Temperature rise in a Roots stage compressed by backflow

STATEMENT

A Roots stage carries gas in pockets of fixed volume from an inlet at pressure p₁ and temperature T₁ to an outlet at pressure p₂ > p₁. Let S be the theoretical pumping speed, that is, the pocket volume transferred per unit time, and let γ = c_p/c_v be the heat-capacity ratio of the gas. Under the premises listed below, the shaft power P and the outlet temperature T₂ are

P = S (p₂ − p₁)   (1)

T₂/T₁ = 1 + ((γ − 1)/γ) (p₂/p₁ − 1)   (2)

Pressures are absolute, temperatures are in kelvin, and P counts as positive when the rotors do work on the gas. The abbreviations r = p₂/p₁ and a = (γ − 1)/γ turn equation (2) into T₂/T₁ = 1 + a(r − 1).

PREMISES

A. The gas is ideal, with constant molar heat capacities c_v and c_p = c_v + R, where R is the molar gas constant. Hence c_v = R/(γ − 1) and c_p = γR/(γ − 1) = R/a. With the zero of energy placed suitably, the molar internal energy is c_v T and the molar enthalpy is c_p T.

B. Each pocket has volume V and closes filled with gas at p₁ and T₁. Its volume stays constant until it opens to the outlet, so there is no internal compression.

C. At the opening, gas flows back from the outlet into the pocket until the pressure there is p₂. This equalisation is complete before the rotors turn further.

D. There is no leakage: no gas returns from the outlet side to the inlet side, either through gaps or trapped between the rotors.

E. No heat passes between the gas and the rotors, the housing or the surroundings. Mechanical friction is left out of P.

F. The pressures on the inlet and outlet sides are uniform and constant. The outlet space is well mixed at temperature T₂, and the gas that flows back is taken from it.

G. The operation is periodic, and the kinetic and potential energies of the gas at the inlet and in the outlet space are neglected.

PROOF OF THE SHAFT POWER

Step 1. Work on the inlet side. Between the closing of one pocket and the closing of the next, the moving rotors enlarge the inlet space by V. The gas there has pressure p₁ and does the work p₁V on the rotors. When the pocket closes, the volume V is separated from the inlet space. This separation displaces no gas and involves no work.

Step 2. Work during transport and backflow. The closed pocket keeps its volume, so the work on its gas, −∫ p dV, is zero. By premise C the volume is also fixed while the pressure rises from p₁ to p₂. The backflow therefore takes place without shaft work.

Step 3. Work on the outlet side. The opened pocket has become part of the outlet space. Before the next pocket opens, the rotors reduce this space by V against the constant pressure p₂. They do the work p₂V on the gas.

Step 4. Sum. The net shaft work per pocket is

W = p₂V − p₁V = (p₂ − p₁)V.   (3)

If f pockets are transferred per unit time, then S = fV, and P = fW = S(p₂ − p₁). This is equation (1). Neither γ nor a temperature has entered it.

PROOF OF THE OUTLET TEMPERATURE

Step 5. Amount of gas transferred. By premise B and the ideal-gas law, each pocket takes from the inlet the amount

n₁ = p₁V/(RT₁).   (4)

By premise D none of it returns to the inlet. In periodic operation the same net amount n₁ leaves the outlet space downstream for each pocket.

Step 6. Energy balance. Take as control volume the stage together with its outlet space. Over one period its stored energy is unchanged. It receives the enthalpy n₁c_pT₁ and the shaft work W, it exchanges no heat, and it delivers the enthalpy n₁c_pT₂. The backflow stays inside the control volume and does not appear in the balance. Hence

n₁c_p(T₂ − T₁) = (p₂ − p₁)V.   (5)

Step 7. Solution. Inserting equation (4) and c_p = R/a into equation (5) gives

(p₁V/(RT₁)) (R/a) (T₂ − T₁) = (p₂ − p₁)V.

Division by p₁V/a yields (T₂ − T₁)/T₁ = a(p₂/p₁ − 1), which is equation (2). ∎

SECOND PROOF, FROM THE FILLING OF ONE POCKET

The same temperature follows from the backflow itself. This route also shows how the result depends on the temperature of the returning gas.

Step 8. Amount flowing back. Let the returning gas have temperature T_b. At uniform pressure p the internal energy in the pocket is pV/(γ − 1), whatever the distribution of temperature inside it. An amount dn entering from gas at rest brings the enthalpy c_pT_b dn. With fixed volume and no heat exchange,

V dp/(γ − 1) = (γR/(γ − 1)) T_b dn, so dn = V dp/(γRT_b).

Integration from p₁ to p₂ gives

n_b = (p₂ − p₁)V/(γRT_b).   (6)

Step 9. Temperature in the filled pocket. After mixing, the pocket holds n₁ + n_b at pressure p₂ and temperature T′. The ideal-gas law gives T′ = p₂V/(R(n₁ + n_b)). With equations (4) and (6) this becomes

T′ = rT₁/(1 + (r − 1)T₁/(γT_b)).   (7)

Step 10. Periodic state. For each pocket the outlet space receives n₁ + n_b at T′. It gives up n_b to the next pocket and n₁ downstream, both at T₂. All these transfers take place at p₂ and carry enthalpy, so an unchanged energy of the outlet space requires (n₁ + n_b)c_pT′ = (n₁ + n_b)c_pT₂. Therefore T′ = T₂. By premise F, also T_b = T₂.

Step 11. Solution. Setting T′ = T_b = T₂ in equation (7) and multiplying by the denominator gives

T₂ + (r − 1)T₁/γ = rT₁.

Hence T₂/T₁ = r − (r − 1)/γ = 1 + (r − 1)(1 − 1/γ). Since 1 − 1/γ = a, this is equation (2) again. ∎

CONSEQUENCES

Comparison with isentropic compression. Consider a steady adiabatic stage that compresses the same gas flow from p₁ and T₁ to p₂ without producing entropy. Its outlet temperature is T_s = T₁rᵃ. In the Roots stage the entropy produced per mole transferred is

σ = c_p ln(T₂/T₁) − R ln r = R[(1/a) ln(1 + a(r − 1)) − ln r].   (8)

It vanishes at r = 1, and its derivative is

dσ/dr = R(1 − a)(r − 1)/(r(1 + a(r − 1))).

Because γ > 1, a lies between 0 and 1, and the derivative is positive for r > 1. Thus σ > 0 for every r > 1. By equation (8) this means ln(T₂/T₁) > a ln r, or T₂ > T_s. The energy balance of either stage equates its power to the molar flow times c_p times its temperature rise, so the Roots stage also needs more power than the isentropic one.

Small compression. Expansion about r = 1 gives

T₂/T₁ − T_s/T₁ = a(1 − a)(r − 1)²/2 + terms of third and higher order in (r − 1).

The two temperature rises agree to first order in r − 1, and the excess begins with the second order.

Cooled return gas. Replace the return condition in premise F by a supply of gas at pressure p₂ that has been cooled to T₁. Equation (7) with T_b = T₁ then gives the temperature in the filled pocket:

T′/T₁ = γr/(γ + r − 1).   (9)

For γ > 1 and finite r this ratio is below γ, and it tends to γ as r → ∞. Equation (2), in contrast, grows linearly with r without bound. The shaft power remains S(p₂ − p₁), because steps 1 to 4 use no temperature.

NUMERICAL ILLUSTRATION

Nitrogen enters a stage at 100 Pa (1 mbar) and 300 K and leaves it at 500 Pa (5 mbar). The model assumes a heat-capacity ratio γ = 1.4 and a theoretical pumping speed S = 0.25 m³/s.

The pressure ratio is r = 5, and a = 0.286. Equation (2) gives

T₂/T₁ = 1 + 0.286 × (5 − 1) = 2.14,

so the outlet temperature is T₂ = 643 K and the temperature rise is 343 K. Equation (1) gives the shaft power P = 100 W.

The energy balance confirms this power. The molar flow is p₁S/(RT₁) = 0.0100 mol/s and the molar heat capacity is c_p = R/a = 29.1 J/(mol K). Their product with the temperature rise is 100 W.

For each mole taken from the inlet, 1.33 mol flow back from the outlet into the pocket, by equations (4) and (6) with T_b = T₂. Isentropic compression of the same flow would end at 475 K and need 51.1 W. With return gas cooled to T₁, equation (9) gives 389 K in the filled pocket. These temperatures and powers are those of the model with the assumed γ and S.

The three temperature curves start together at r = 1 and spread apart as the pressure ratio grows. They show the outlet temperature T₂ of equation (2), the isentropic value T_s and the filled-pocket temperature T′ of equation (9), all for T₁ = 300 K and γ = 1.4. T₂ rises along a straight line, whereas T′ stays below its limit γT₁ = 420 K.

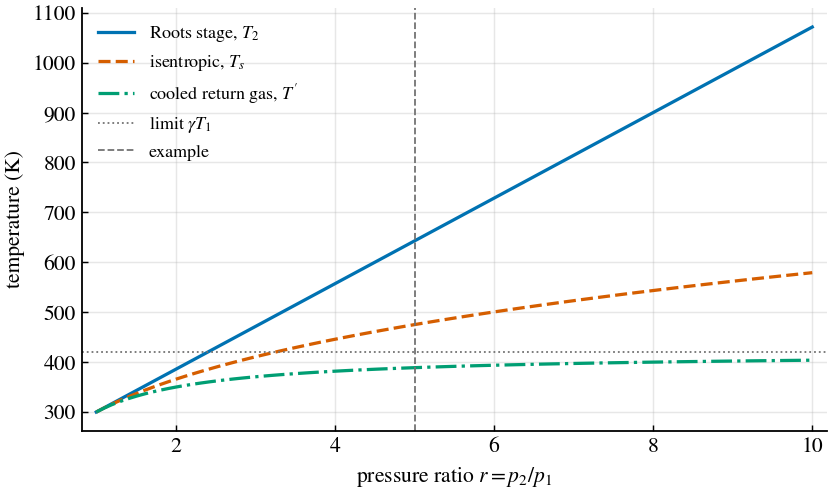

